# Appendix A. Net radical flux to a partly reactive wall

## A.1 Conventions and statement

A plane wall lies at $x=0$ and the gas fills $x<0$, so velocities and net fluxes are positive toward the wall. The radicals are atoms of mass $m$, dilute in a background gas at rest. Gas and wall share the temperature $T$. The state is steady and uniform along the wall, and no force acts on an atom between collisions.

An atom that strikes the wall is lost with probability $g$, where $0<g\le 1$, and otherwise returns to the gas as an atom. The probability is independent of the atom's velocity and of the atom density. It counts atoms, so the formation of one Cl₂ molecule is the loss of two Cl atoms.

Let $\Gamma_+$ and $\Gamma_-$ be the numbers of atoms that arrive at and leave the wall per unit area and time. The definition of $g$ gives the wall balance and the net flux $\Gamma$:

$$\Gamma_-=(1-g)\,\Gamma_+,\qquad \Gamma=\Gamma_+-\Gamma_-=g\,\Gamma_+ . \tag{A1}$$

Write $u$ for the velocity component along $x$. All distributions are integrated over the two tangential components. The normalised Maxwellian of $u$ and the mean thermal speed $\bar v$ are

$$\phi(u)=\frac{e^{-u^2/2c^2}}{\sqrt{2\pi}\,c},\qquad c^2=\frac{k_BT}{m},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}=c\sqrt{\frac{8}{\pi}} . \tag{A2}$$

The function $\phi$ is even, and its half-range moments are Gaussian integrals:

$$\int_0^\infty\phi\,du=\frac12,\qquad \int_0^\infty u\,\phi\,du=\frac{\bar v}{4},\qquad \int_0^\infty u^2\phi\,du=\frac{c^2}{2}. \tag{A3}$$

With $n_w$ the density of the atoms at the wall, the result to be derived is

$$\boxed{\;\Gamma=\frac{g}{1-g/2}\,\frac{n_w\bar v}{4}\;} \tag{A4}$$

It tends to $g\,n_w\bar v/4$ for small $g$ and equals $n_w\bar v/2$ at $g=1$. Since (A1) already gives $\Gamma$ in terms of $\Gamma_+$, each derivation has to supply a relation between $\Gamma_+$ and $n_w$.

## A.2 Route I: half-range moments of a kinetic solution

**Kinetic equation.** Let $f(x,u)$ be the distribution of the atoms and $n(x)=\int f\,du$ their density. An atom collides with the background at a frequency $\nu$ that is independent of velocity and position, and it emerges from each collision with the distribution $\phi$. In a region without volume sources or sinks,

$$u\,\frac{\partial f}{\partial x}=\nu\,\bigl[n(x)\,\phi(u)-f\bigr]. \tag{A5}$$

**Solution linear in position.** Put $f=A(u)+xB(u)$. The density is then $n=n_w+n'x$, with $n_w=\int A\,du$ and a constant gradient $n'=\int B\,du$. The terms of (A5) proportional to $x$ give $B=n'\phi$. The remaining terms give $uB=\nu\,(n_w\phi-A)$, which fixes $A$. Hence

$$f(x,u)=\phi(u)\left[n_w+n'x-\frac{u\,n'}{\nu}\right]. \tag{A6}$$

The last term is odd in $u$ and adds nothing to the density. The integral of (A6) over $u$ therefore returns $n_w+n'x$, as required.

**Net flux.** In the first moment of (A6), the even terms drop out and the odd term gives Fick's law:

$$\Gamma=\int_{-\infty}^{\infty}u f\,du=-D\,n',\qquad D=\frac{c^2}{\nu}. \tag{A7}$$

Eliminating $n'$ between (A6) and (A7) removes $\nu$ as well. Continued up to the wall, the distribution is

$$f(0,u)=\phi(u)\left[n_w+\frac{u\,\Gamma}{c^2}\right]. \tag{A8}$$

**One-way fluxes.** Integrating (A8) over each half of the velocity axis with (A3) gives

$$\Gamma_+=\int_0^\infty u f\,du=\frac{n_w\bar v}{4}+\frac{\Gamma}{2},\qquad \Gamma_-=-\int_{-\infty}^0 u f\,du=\frac{n_w\bar v}{4}-\frac{\Gamma}{2}. \tag{A9}$$

Half of the net flux thus appears as an excess of arriving atoms over the equilibrium value $n_w\bar v/4$, and half as a deficit of leaving atoms.

**Wall balance.** Inserting (A9) into the first relation of (A1) gives

$$\frac{n_w\bar v}{4}-\frac{\Gamma}{2}=(1-g)\left(\frac{n_w\bar v}{4}+\frac{\Gamma}{2}\right).$$

Collecting the terms in $\Gamma$ leaves $(1-g/2)\,\Gamma=g\,n_w\bar v/4$, which is (A4). Together with (A7), it is a boundary condition for the diffusion profile:

$$-D\,\frac{dn}{dx}\bigg|_{x=0}=K\,n_w,\qquad K=\frac{g}{1-g/2}\,\frac{\bar v}{4}. \tag{A10}$$

## A.3 Route II: residence time in a thin layer

This route follows individual atoms and uses neither a kinetic equation nor a density gradient.

**Counting principle.** Consider the layer $-\delta<x<0$. By Little's law, the mean population of a region in a steady state equals the rate of entry times the mean time of stay, provided both are finite. As $\delta\to0$, the population per unit area is $n_w\delta$ to leading order. For a bounded collision frequency, the chance of a collision during a crossing vanishes with $\delta$, so the crossings are free flights and the rate of entry is $\Gamma_+$. With $\langle t\rangle$ the mean flight time that one arriving atom spends in the layer,

$$n_w\,\delta=\Gamma_+\,\langle t\rangle . \tag{A11}$$

Time spent adsorbed on the wall is left out of $\langle t\rangle$, because adsorbed atoms are no part of the gas density.

**Speeds of the crossing atoms.** Take the arriving atoms to have the velocity statistics of atoms that cross a plane in an equilibrium gas. Atoms cross at a rate proportional to their normal speed, so the probability density of that speed is $u\phi(u)$, normalised by (A3):

$$p(u)=\frac{4}{\bar v}\,u\,\phi(u)=\frac{u}{c^2}\,e^{-u^2/2c^2},\qquad u>0 . \tag{A12}$$

This premise fixes the shape of the arriving distribution and leaves its magnitude $\Gamma_+$ free. Atoms that survive the wall are re-emitted diffusely at the temperature $T$, which means that their normal speeds also follow (A12).

**Time for one crossing.** An atom of normal speed $u$ crosses the layer in the time $\delta/u$. The mean crossing time is $s\delta$, where the mean inverse normal speed is

$$s=\int_0^\infty\frac{p(u)}{u}\,du=\frac{1}{c}\sqrt{\frac{\pi}{2}}=\frac{2}{\bar v}. \tag{A13}$$

**Number of crossings.** With probability $g$ an atom is lost and has crossed the layer once. With probability $1-g$ it returns and crosses twice. Its fate is independent of its speed, so

$$\langle t\rangle=g\,s\delta+(1-g)\,2s\delta=(2-g)\,\frac{2\delta}{\bar v}. \tag{A14}$$

**Result.** When (A14) is inserted into (A11), the thickness cancels:

$$\Gamma_+=\frac{n_w\bar v}{2\,(2-g)}=\frac{1}{1-g/2}\,\frac{n_w\bar v}{4}. \tag{A15}$$

Multiplication by $g$, as (A1) prescribes, gives (A4).

In this route the denominator $1-g/2$ is the mean number of crossings per arrival, $2-g$, divided by its value of 2 at an inert wall. At $g=1$ every atom in the layer moves toward the wall, with mean normal velocity $1/s=\bar v/2$, and the flux is $n_w\bar v/2$.

## A.4 What each route assumes

Both routes use the premises of Section A.1 and the balance (A1). They differ in the following respects.

| | Route I | Route II |
|---|---|---|
| Gas collisions | Relaxation to $\phi$ at constant frequency | Any bounded frequency |
| Meaning of $n_w$ | Linear profile continued to $x=0$ | Local density next to the wall |
| Arriving atoms | Maxwellian with a term linear in $u$ | Maxwellian shape, postulated |
| Wall condition | Imposed on the total flux | Imposed at each velocity |
| Transport in the gas | Fick's law, derived | Unspecified |

**Route I** assumes that the linear solution (A6) holds up to the wall. A diffusely emitting wall requires $f(0,u)\propto\phi(u)$ for $u<0$, and (A8) does not have this form when $\Gamma\neq0$. Moreover, (A8) is negative for $u<-n_wc^2/\Gamma$, which at $g=1$ means $u<-\pi\bar v/4$. At a fully absorbing wall, the condition $\Gamma_-=0$ is therefore met by cancellation between positive and negative parts of the distribution.

**Route II** assumes the arriving distribution (A12) without deriving it from transport in the gas. Dividing the crossing rate at each velocity by the normal speed gives the distribution that it implies: $(4\Gamma_+/\bar v)\,\phi(u)$ for $u>0$, and $1-g$ times this for $u<0$. This function is non-negative and has a step at $u=0$. To use the result as the boundary condition (A10), one must also identify the local density with the boundary value of the diffusion profile.

**The shared relation.** The two distributions differ, but (A9), and likewise (A15) combined with (A1), give

$$\Gamma_++\Gamma_-=\frac{n_w\bar v}{2}. \tag{A16}$$

This states that the mean of $|u|$ over the atoms at the wall keeps its equilibrium value $\bar v/2$. Given (A1), equation (A16) is equivalent to (A4), which is why the routes agree.

**Dependence on the assumed distribution.** If the arriving and leaving atoms have different mean inverse normal speeds $s_+$ and $s_-$, the count of Section A.3 gives the local density

$$n_*=\Gamma_+\,\bigl[s_++(1-g)\,s_-\bigr]. \tag{A17}$$

As a test, combine the arriving half of (A8) with diffuse emission, for which $s_-=2/\bar v$. By (A3), that half has the density $n_w/2+2\Gamma/(\pi\bar v)$. Dividing by $\Gamma_+=\Gamma/g$ and using (A4) gives $s_+=(2/\bar v)\,[1-g\,(1/2-1/\pi)]$. The net flux is the same as in Route I, whereas the local density becomes

$$\frac{n_*}{n_w}=1-\left(\frac12-\frac1\pi\right)\frac{g}{2-g}. \tag{A18}$$

The ratio tends to 1 as $g\to0$ and falls to 0.818 at $g=1$. The leading term $g\,n_w\bar v/4$ is thus common to all three distributions, while the factor $1/(1-g/2)$ rests on the premise (A16).

## A.5 Model values for Cl atoms at an anodised aluminium wall

Take Cl atoms of mass 35.45 amu in a gas at 1 Pa and 300 K. The anodised wall is represented by the assumed loss probabilities in the table below. Collisions are represented by $\nu=n_g\sigma\bar v$, where $n_g$ is the ideal-gas density and $\sigma$ is an assumed cross-section of 0.5 nm². Results that depend on $g$ or $\sigma$ belong to this model and are not properties of the real surface or gas.

These inputs give a mean speed of 423 m/s, a gas density of 2.41 × 10²⁰ m⁻³, a free path $\bar v/\nu$ of 8.28 mm and a diffusion coefficient of 1.38 m²/s.

Let the linear profile have the value $n_0$ at $x=-d$, with $n_0$ equal to 10¹⁹ m⁻³ and $d$ equal to 5 cm. Equation (A7) gives $n_0-n_w=\Gamma d/D$, and (A10) gives $n_w=\Gamma/K$. Therefore

$$\Gamma=\frac{n_0}{1/K+d/D},\qquad \frac{n_w}{n_0}=\frac{1}{1+Kd/D}. \tag{A19}$$

In the table, $\Gamma_0$ is the flux obtained from (A19) when $K$ is replaced by its small-$g$ form $g\bar v/4$.

| Assumed $g$ | $1/(1-g/2)$ | $n_w/n_0$ | $\Gamma$ (m⁻² s⁻¹) | $\Gamma/\Gamma_0$ |
|---|---|---|---|---|
| 0.01 | 1.01 | 0.963 | 1.02 × 10¹⁹ | 1.00 |
| 0.1 | 1.05 | 0.712 | 7.93 × 10¹⁹ | 1.04 |
| 0.5 | 1.33 | 0.281 | 1.98 × 10²⁰ | 1.09 |
| 1 | 2 | 0.115 | 2.44 × 10²⁰ | 1.12 |

The wall term $1/K$ and the diffusion term $d/D$ are equal at $g=4D/(\bar v d+2D)$, which is 0.230 in this model. Above that value the diffusion term is the larger. At $g=1$ the factor $1/(1-g/2)$ doubles the flux for a given wall density $n_w$, but for a given $n_0$ it raises the flux by the smaller factor 1.12, because the wall density falls as $K$ rises.

Equation (A19) adds the wall and diffusion terms in series, and the figure shows the resulting flux against $g$, with $n_0$ held at 10¹⁹ m⁻³, $d$ at 5 cm and $D$ at 1.38 m²/s. With the wall term alone, the flux $Kn_0$ rises to twice its small-$g$ form $g\,n_0\bar v/4$ at $g=1$. With diffusion included, $\Gamma$ and $\Gamma_0$ follow these curves at small $g$, but they bend over around $g=0.230$, where the two terms are equal, and stay close together below the diffusion limit $n_0D/d$.

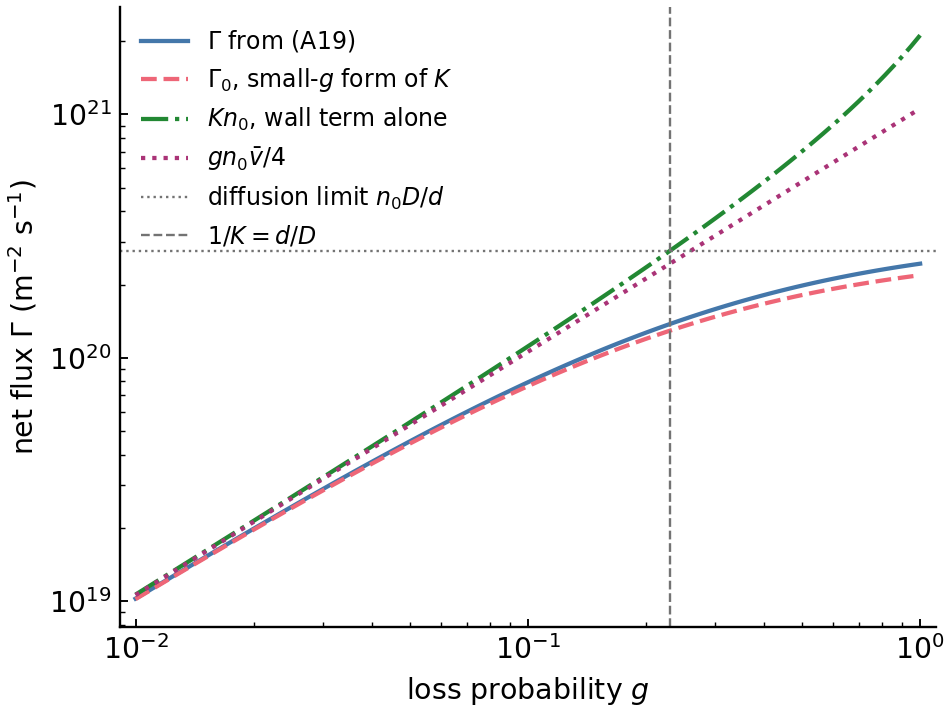

